# Polya broadening of nanowire lengths under length-proportional collection

## Statement

Let a wire consist of $s=0,1,2,\dots$ complete layers. Let it start at $s=0$ and gain its next layer at the rate

$$r_s=k(a+s),\qquad k>0,\quad a>0. \tag{1}$$

After a growth time $t$ the number of layers follows a negative binomial law,

$$p_s(t)=\frac{(a)_s}{s!}\,e^{-akt}\left(1-e^{-kt}\right)^s,\qquad (a)_s=a(a+1)\cdots(a+s-1),\quad (a)_0=1. \tag{2}$$

Its mean $m$ and variance $V$ are

$$m=a\left(e^{kt}-1\right),\qquad V=m\left(1+\frac{m}{a}\right). \tag{3}$$

The relative width is therefore

$$\frac{\sqrt V}{m}=\sqrt{\frac{1}{m}+\frac{1}{a}}\;\longrightarrow\;\frac{1}{\sqrt a}\qquad(t\to\infty). \tag{4}$$

Longer growth lowers the relative width towards $a^{-1/2}$, not towards zero.

If all wires start instead from the same stem of $s_0$ layers, and $M$ is the mean total number of layers, then

$$V=\frac{(M+a)(M-s_0)}{a+s_0},\qquad \frac{\sqrt V}{M}\to\frac{1}{\sqrt{a+s_0}}. \tag{5}$$

## Premises and conventions

The setting is an ensemble of GaN wires under constant beam fluxes. One layer is a Ga–N bilayer of height $h$, so a wire of $s$ layers has the length $L=hs$. The premises are these.

1. **Supply.** The top facet contributes the constant amount $ka$ to the layer rate. Each layer of sidewall contributes the same amount $k$, whatever its height on the wire. The sum is the rate (1).
2. **No memory.** Given the present $s$, the probability of completing one layer in a short time $dt$ is $r_s\,dt$, up to terms of higher order in $dt$. It doesn't depend on the earlier history. Layers are not lost.
3. **Equal and independent wires.** All wires share the values of $k$ and $a$, start together, and do not compete for material.

The parameter $a$ is a pure number and need not be an integer. At $s=a$ the two contributions to (1) are equal, so $ah$ is the length of sidewall that supplies as much as the top facet. Weak top-facet supply means a small $a$.

Angle brackets denote the average over the ensemble, with $m=\langle s\rangle$ and $V=\langle s^2\rangle-m^2$.

## Proof of the length distribution

A wire enters the state $s$ from $s-1$ and leaves it for $s+1$. Premise 2 therefore gives

$$\frac{dp_s}{dt}=k(a+s-1)\,p_{s-1}-k(a+s)\,p_s,\qquad p_{-1}=0,\quad p_s(0)=\delta_{s0}. \tag{6}$$

The loss term is removed by the substitution $u_s=e^{k(a+s)t}p_s$. Differentiating and inserting (6) yields

$$\frac{du_s}{dt}=k(a+s-1)\,e^{k(a+s)t}p_{s-1}=k(a+s-1)\,e^{kt}u_{s-1}.$$

Now take $w=e^{kt}-1$ as the clock. Since $dw=k\,e^{kt}dt$,

$$\frac{du_s}{dw}=(a+s-1)\,u_{s-1},\qquad u_s(w=0)=\delta_{s0}. \tag{7}$$

For $s=0$ the right side vanishes and $u_0=1$. Suppose that $u_{s-1}=(a)_{s-1}w^{s-1}/(s-1)!$. Integrating (7) from $0$ to $w$ gives

$$u_s=(a+s-1)\,\frac{(a)_{s-1}}{(s-1)!}\,\frac{w^s}{s}=\frac{(a)_s}{s!}\,w^s .$$

By induction this holds for every $s$. Each integration has a fixed initial value, so the solution is unique. Returning to $p_s$,

$$p_s=\frac{(a)_s}{s!}\,e^{-akt}\,e^{-skt}\left(e^{kt}-1\right)^s,$$

which is (2).

The binomial series $\sum_s (a)_s x^s/s!=(1-x)^{-a}$ holds for $|x|<1$. With $x=1-e^{-kt}$ it gives $\sum_s p_s=e^{-akt}e^{akt}=1$. The distribution is normalized at every finite time.

## Proof of the mean and variance

Define the generating function $G(z)=\sum_s p_s z^s$. The same binomial series, with $x=(1-e^{-kt})z$, gives

$$G(z)=\left[\frac{e^{-kt}}{1-(1-e^{-kt})z}\right]^a .$$

Multiplying numerator and denominator by $e^{kt}$ turns the denominator into $e^{kt}-(e^{kt}-1)z=1+(e^{kt}-1)(1-z)$. Hence

$$G(z)=\left[1+\left(e^{kt}-1\right)(1-z)\right]^{-a}. \tag{8}$$

The series converges for $|z|<1/(1-e^{-kt})$. This disc contains $z=1$, so the series may be differentiated there term by term:

$$G'(1)=\langle s\rangle=a\left(e^{kt}-1\right)=m,$$

$$G''(1)=\langle s(s-1)\rangle=a(a+1)\left(e^{kt}-1\right)^2=m^2\left(1+\frac1a\right).$$

The variance follows as

$$V=G''(1)+G'(1)-G'(1)^2=m^2+\frac{m^2}{a}+m-m^2=m+\frac{m^2}{a}.$$

This proves (3). Division by $m^2$ gives $V/m^2=1/m+1/a$. Since $m$ grows without bound as $t\to\infty$, (4) follows. At every finite mean the relative width lies above $a^{-1/2}$, because $1/m$ is positive.

**Length-independent supply.** Let $k\to0$ with $ka=r$ fixed. Then $a\to\infty$, $m=a(e^{rt/a}-1)\to rt$, and (8) becomes $e^{-rt(1-z)}$. This is the generating function of a Poisson law. Its variance equals its mean, so its relative width is $m^{-1/2}$ and tends to zero. The term $m^2/a$ in $V$ is thus the contribution of length-proportional collection.

## When the width is created

For a function $f(s)$ of polynomial growth, multiply (6) by $f(s)$ and sum over $s$. On any bounded time interval $p_s$ is bounded by a polynomially growing factor times a decaying geometric one, so the sums may be differentiated term by term. Shifting the index in the gain term gives

$$\frac{d\langle f\rangle}{dt}=k\,\big\langle (a+s)\,[f(s+1)-f(s)]\big\rangle .$$

The choice $f=s$ gives $dm/dt=k(a+m)$. The choice $f=s^2$ gives $d\langle s^2\rangle/dt=2k\langle s(a+s)\rangle+k(a+m)$. Subtracting $d(m^2)/dt=2k(a+m)\,m$ leaves

$$\frac{dV}{dt}=2k\cdot V+k\cdot(a+m). \tag{9}$$

The second term is the variance newly created by random layer completion. The first amplifies the variance already present, because a longer wire collects more. With $a+m(\tau)=a\,e^{k\tau}$ and $V(0)=0$, the solution of (9) is

$$V(t)=\int_0^t ka\,e^{k\tau}\,e^{2k(t-\tau)}\,d\tau=a\,e^{2kt}\left(1-e^{-kt}\right). \tag{10}$$

This equals $a\,e^{kt}(e^{kt}-1)=m(1+m/a)$, in agreement with (3).

Stopping the integral in (10) at an earlier time $\tau_1$ gives the part of the final variance that stems from events before $\tau_1$. Its share is

$$\varphi=\frac{1-e^{-k\tau_1}}{1-e^{-kt}}=\frac{m_1/(a+m_1)}{m/(a+m)},\qquad m_1=m(\tau_1). \tag{11}$$

For $m\to\infty$ and $m_1=a$ the share is $1/2$. Half of the limiting variance therefore originates before the mean length has reached $a$ layers.

## Limiting shape of the distribution

Let $y=s/m$ be the length relative to the mean. For $\lambda\ge0$, equation (8) with $z=e^{-\lambda/m}$ and $e^{kt}-1=m/a$ gives

$$\left\langle e^{-\lambda y}\right\rangle=\left[1+\frac{m}{a}\left(1-e^{-\lambda/m}\right)\right]^{-a}\longrightarrow\left(1+\frac{\lambda}{a}\right)^{-a}\qquad(m\to\infty),$$

because $m(1-e^{-\lambda/m})\to\lambda$. The limit is the Laplace transform of the gamma density

$$g(y)=\frac{a^a}{\Gamma(a)}\,y^{a-1}e^{-ay},\qquad y>0, \tag{12}$$

since $\int_0^\infty y^{a-1}e^{-(a+\lambda)y}\,dy=\Gamma(a)(a+\lambda)^{-a}$. By the continuity theorem for Laplace transforms of non-negative random variables, $y$ converges in distribution to (12). The histogram of relative lengths thus approaches a fixed shape of finite width.

For very weak top-facet supply, $a\le1$, the ratio of neighbouring probabilities is

$$\frac{p_s}{p_{s-1}}=\frac{a+s-1}{s}\left(1-e^{-kt}\right)<1\qquad(s\ge1).$$

The most probable state is then $s=0$ at every time, although the mean grows exponentially.

## Proof for wires with a uniform stem

Let every wire start with $s_0$ layers and write $s=s_0+n$. The added number $n$ starts at zero and increases at the rate $k[(a+s_0)+n]$. This is the original problem with $a$ replaced by $a+s_0$. Consequently

$$M-s_0=(a+s_0)\left(e^{kt}-1\right),\qquad M+a=(a+s_0)\,e^{kt},$$

$$V=(a+s_0)\,e^{kt}\left(e^{kt}-1\right)=\frac{(M+a)(M-s_0)}{a+s_0}.$$

A fixed stem adds no variance of its own. Division by $M^2$ and the limit $M\to\infty$ complete the proof of (5). A uniform stem thus lowers the limiting relative width from $a^{-1/2}$ to $(a+s_0)^{-1/2}$.

## Numerical illustration: GaN wires with weak top-facet supply

Consider a model ensemble of GaN wires with an assumed layer height $h$ = 0.25 nm, an assumed supply parameter $a$ = 4 and an assumed sidewall rate $k$ = 0.001 s⁻¹ per layer. The top facet then supplies as much as 1 nm of sidewall. Growth stops when the mean length is 200 nm. All results below belong to this model.

**Mean and time.** The mean number of layers is $m=\langle L\rangle/h$ = 800. Solving (3) for the time gives $t=k^{-1}\ln(1+m/a)$ = 5300 s.

**Width.** Equation (4) gives a relative width of 0.5012, against the limit $a^{-1/2}$ = 0.5000. The standard deviation of the length is 100 nm. A length-independent supply with the same mean would give the Poisson value $h\sqrt m$ = 7.07 nm.

The plot below shows the relative width against the mean length for both kinds of supply, with $a$ = 4 and $h$ = 0.25 nm held fixed. The curves lie close together for the shortest wires. With growing length the Poisson width keeps falling, whereas length-proportional collection holds the width above $a^{-1/2}$.

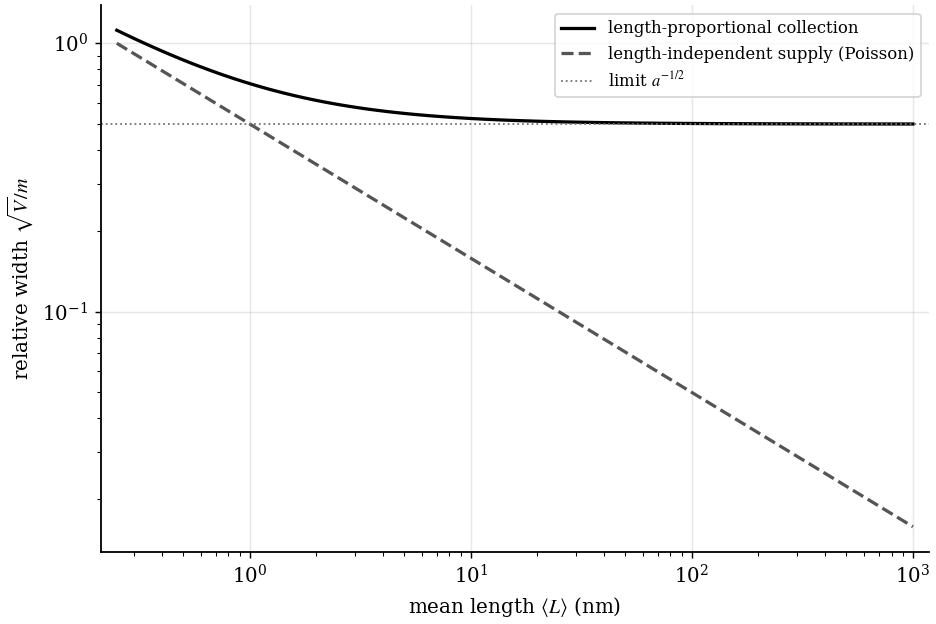

**Short wires.** Summing (2) from $s=0$ to $s=m/2$ shows that 14.4 % of the wires reach at most half the mean length. The integral of the limiting density (12) from $0$ to $1/2$ gives 14.3 %.

**Origin of the width.** By (11) with $m_1=a$, a share of 50.2 % of the final variance stems from the period in which the mean length was below 1 nm.

**Uniform stem.** If the same model wires all start from a stem of 10 nm, then $s_0$ = 40. At the same final mean length, (5) gives a standard deviation of 29.5 nm and a relative width of 0.147.